# Width and placement roughness of two correlated edges

**Student:** A resist line has a left edge and a right edge. If I know how rough each one is, I know how rough the line is. Why bring in a third quantity?

**Lecturer:** Because "how rough the line is" means two things. Let $l(y)$ and $r(y)$ be the deviations of the left and right edge from their mean positions, both counted positive along the same $+x$ axis. The width then deviates by $r-l$ and the centre by $(l+r)/2$. With standard deviations $s_L, s_R>0$ and $\langle lr\rangle = c\,s_L s_R$, squaring and averaging gives

$$\sigma_w^2 = s_L^2+s_R^2-2c\,s_Ls_R,\qquad \sigma_m^2=\tfrac14\left(s_L^2+s_R^2+2c\,s_Ls_R\right).$$

The correlation coefficient $c$ enters with opposite signs. Multiply the second equation by 4 and add:

$$\sigma_w^2+4\sigma_m^2=2\,(s_L^2+s_R^2)\quad\text{for any } c.$$

**Student:** My notes count each deviation outward from the line. Does that matter?

**Lecturer:** It reverses the sign of $l$, hence of $c$. In the convention here, $c>0$ means that the edges move sideways together.

## What dimensional analysis gives

**Student:** Three inputs, two outputs. That is a lot of cases to map.

**Lecturer:** Count dimensions first. The inputs are two lengths and a pure number, so $\sigma_w/s_L$ can depend only on $q=s_R/s_L$ and $c$. Now take as the unit of length the symmetric combination $S=\sqrt{s_L^2+s_R^2}$ and define

$$g=\frac{2q}{1+q^2}=\frac{2s_Ls_R}{S^2},\qquad \kappa=gc .$$

The two formulas become

$$\sigma_w=S\sqrt{1-\kappa},\qquad 2\sigma_m=S\sqrt{1+\kappa}.$$

**Student:** So dimensional analysis left two numbers, and now there is one?

**Lecturer:** The algebra removed the other. Apart from the scale $S$, imbalance and correlation act through their product $\kappa$. Since $0<g\le1$, with $g=1$ at $q=1$, the range is $-g\le\kappa\le g$. Plot $\sigma_w$ against $2\sigma_m$: the point lies on a circle of radius $\sqrt2\,S$, and $c$ slides it along an arc. Unequal edges shorten the arc.

There is also a symmetry that halves the work: $c\to-c$ exchanges $\sigma_w$ and $2\sigma_m$. Each limit of the width is a limit of the placement at the opposite correlation.

## The tilted exposure

**Student:** Give me a line with unequal edges, then.

**Lecturer:** Take a model line whose tilted exposure leaves different dose gradients at its two edges. An edge sits where the dose $D(x)$ equals a threshold $D_0$. A small local deviation $\delta D$ moves it by $u$, with $D_0+D'u+\delta D=D_0$ to first order, so $u=-\delta D/D'$. If $\delta D/D_0$ has standard deviation $\eta$ at either edge, then

$$s_j=\frac{\eta}{\gamma_j},\qquad \gamma_j=\frac{|D'_j|}{D_0},\qquad j=L,R.$$

I assume $\eta=$ 0.03, $\gamma_L=$ 0.012 nm⁻¹ and $\gamma_R=$ 0.02 nm⁻¹. That makes $s_L=$ 2.50 nm and $s_R=$ 1.50 nm, so $q=\gamma_L/\gamma_R=$ 0.600 and $g=$ 0.882.

**Student:** And $c$? Surely a shared dose error makes the edges move together.

**Lecturer:** Look at the sign of $D'$. It is opposite at the two edges, so a shared $\delta D$ moves them in opposite directions and by itself gives $c=-1$. A sideways shift $t$ of the whole image gives $\delta D=-D't$ and hence $u=t$ at both edges, which by itself gives $c=+1$. For the mixture I assume $c=$ 0.4. Here are that case and three others with the same $s_L$ and $s_R$:

| $c$ | $\sigma_w$ (nm) | $\sigma_m$ (nm) | $\sigma_w^2+4\sigma_m^2$ (nm²) |
|---|---|---|---|
| $-1$ | 4 | 0.500 | 17 |
| 0 | 2.92 | 1.46 | 17 |
| 0.4 | 2.35 | 1.70 | 17 |
| 1 | 1 | 2 | 17 |

If $\eta$ doubles at fixed gradients and fixed $c$, then $s_L$, $s_R$, $\sigma_w$ and $\sigma_m$ all double, while $q$ and $\kappa$ stay put.

## Weak correlation

**Student:** For small $c$ I would drop the correlation term altogether.

**Lecturer:** Then you lose a first-order term. For $|\kappa|\ll1$,

$$\sigma_w\simeq S\left(1-\frac{\kappa}{2}-\frac{\kappa^2}{8}\right),\qquad 2\sigma_m\simeq S\left(1+\frac{\kappa}{2}-\frac{\kappa^2}{8}\right).$$

Our case has $\kappa=$ 0.353. For $\sigma_w$ the zeroth order gives 2.92 nm, the first order 2.40 nm and the second order 2.36 nm. The full formula gives 2.35 nm, and the second order agrees with it to better than one per cent.

**Student:** So the small parameter is $\kappa$, not $c$?

**Lecturer:** Yes. Since $|\kappa|\le g$, strongly unequal edges are in this regime whatever their correlation.

## Strong correlation

**Student:** At the other end, I lock the edges together with $c=1$ and the width roughness vanishes.

**Lecturer:** Put $c=1$ into the formula. You get $\sigma_w=|s_L-s_R|$, which vanishes only for equal edges. Perfect correlation means that the deviations are proportional, and with different amplitudes they do not cancel. Now let $c=1-\varepsilon$:

$$\sigma_w^2=(s_L-s_R)^2+2\varepsilon\,s_Ls_R .$$

The two terms are equal at

$$\varepsilon_*=\frac{(s_L-s_R)^2}{2s_Ls_R}=\frac1g-1 .$$

For unequal edges this gives $\sigma_w=|s_L-s_R|\sqrt{1+\varepsilon/\varepsilon_*}$, with two regimes:

$$\sigma_w\simeq|s_L-s_R|\left(1+\frac{\varepsilon}{2\varepsilon_*}\right)\quad(\varepsilon\ll\varepsilon_*),$$

$$\sigma_w\simeq\sqrt{2\varepsilon s_Ls_R}\left(1+\frac{\varepsilon_*}{2\varepsilon}\right)\quad(\varepsilon\gg\varepsilon_*).$$

**Student:** Does the second regime have to exist? $\varepsilon$ cannot grow without bound.

**Lecturer:** Correct: $c\ge-1$ means $\varepsilon\le2$. The square-root regime therefore needs $\varepsilon_*\ll2$, which is a condition on the imbalance. Write $q=e^{v}$. Then $g=1/\cosh v$ and $\varepsilon_*=\cosh v-1\simeq v^2/2$ for small $v$. A slight imbalance changes $g$ only at second order, yet it sets the floor under $\sigma_w$ once $\varepsilon$ falls below about $v^2/2$.

For the tilted exposure $\varepsilon_*=$ 0.133, so the crossover lies at $c=$ 0.867. If I assume a stronger correlation of 0.95, the floor formula with its correction gives 1.19 nm and the full formula 1.17 nm. The floor itself is 1 nm.

**Student:** And the placement has a floor at $c=-1$?

**Lecturer:** By the exchange symmetry, yes. With $c=-1+\varepsilon$,

$$\sigma_m=\frac{|s_L-s_R|}{2}\sqrt{1+\frac{\varepsilon}{\varepsilon_*}} .$$

## One edge much smoother

**Student:** Suppose I improve the right edge. Width roughness must go down.

**Lecturer:** Test that at fixed $s_L$ and $c$. For $q\ll1$,

$$\sigma_w=s_L\sqrt{1-2cq+q^2}\simeq s_L\left(1-cq+\frac{1-c^2}{2}q^2\right).$$

With $c>0$ the first correction is negative: a slightly rough right edge gives a smoother width than a perfectly straight one.

**Student:** That sounds wrong. You added roughness.

**Lecturer:** I added motion that partly follows the left edge. The quantity under the root equals $(q-c)^2+1-c^2$, so for $c>0$ there are two marks on the $q$ axis:

- At $q=c$ the width roughness has its minimum, $s_L\sqrt{1-c^2}$.
- At $q=2c$ it is back at $s_L$, and beyond that the right edge makes the width rougher than $s_L$.

In our case the marks are at $s_R=$ 1 nm and $s_R=$ 2 nm. The actual $s_R=$ 1.50 nm lies between them, so $\sigma_w$ is below $s_L$. Smoothing the right edge down to the first mark lowers $\sigma_w$ to 2.29 nm. Smoothing it further raises $\sigma_w$ towards 2.50 nm.

**Student:** Then why smooth it further at all?

**Lecturer:** For the placement. In the same limit

$$2\sigma_m\simeq s_L\left(1+cq+\frac{1-c^2}{2}q^2\right),$$

and for $c>0$ the full $\sigma_m$ falls steadily as $q$ decreases, down to $s_L/2$. For $c<0$ the roles are exchanged: the minimum belongs to $\sigma_m$, at $q=-c$.

**Student:** And a right edge that is much rougher?

**Lecturer:** Swap the labels. For $q\gg1$,

$$\sigma_w\simeq s_R\left(1-\frac cq+\frac{1-c^2}{2q^2}\right),$$

and $2\sigma_m$ follows with $c\to-c$.

## Which roughness is larger?

**Student:** The table has $\sigma_w$ above $\sigma_m$ in some rows and below in another. Where do they cross?

**Lecturer:** Set $1-\kappa=(1+\kappa)/4$. This gives $\kappa=3/5$, or

$$c_{=}=\frac{3}{5g}=\frac{3\,(s_L^2+s_R^2)}{10\,s_Ls_R}.$$

Below it the width is the rougher quantity, above it the centre. In our case $c_{=}=$ 0.680. The crossing exists only if $c_{=}\le1$, so $g\ge3/5$, which means $1/3\le q\le3$. With a larger imbalance, $\sigma_w>\sigma_m$ for every correlation.

At what correlation does the centre of the tilted-exposure line become rougher than its width? The plot shows $\sigma_w$ and $\sigma_m$ against $c$, with $s_L=$ 2.50 nm and $s_R=$ 1.50 nm held fixed. The width curve falls and the centre curve rises until they cross at $c_{=}=$ 0.680, and neither reaches zero at its end of the range.

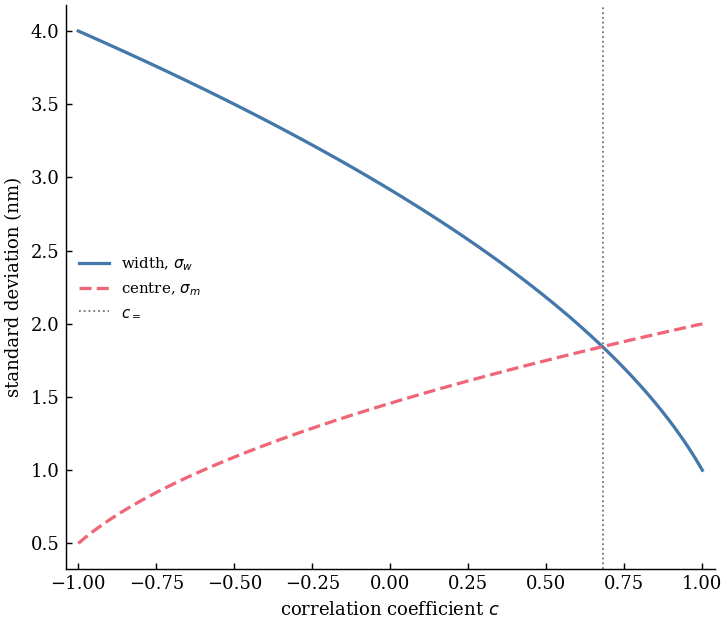

**Student:** Last objection. I will simulate the line with these two standard deviations and draw width and centre independently.

**Lecturer:** Not with unequal edges. Multiply the two deviations and average:

$$\left\langle (r-l)\,\frac{l+r}{2}\right\rangle=\frac{s_R^2-s_L^2}{2}.$$

The cross terms cancel, so this covariance does not depend on $c$. For $|c|<1$ the correlation coefficient of width and centre is

$$\rho_{wm}=\frac{s_R^2-s_L^2}{2\sigma_w\sigma_m}=\frac{s_R^2-s_L^2}{S^2\sqrt{1-\kappa^2}} .$$

It vanishes for equal edges. For the tilted exposure it is −0.503: where the line is wider than its mean, its centre tends to lie towards $-x$, the side of the rougher left edge.

**Student:** So I need all three inputs after all.

**Lecturer:** Or three outputs: $\sigma_w$, $\sigma_m$ and $\rho_{wm}$. The sum rule gives $s_L^2+s_R^2$, the covariance gives $s_R^2-s_L^2$, and with both edges known,

$$c=\frac{4\sigma_m^2-\sigma_w^2}{4s_Ls_R}.$$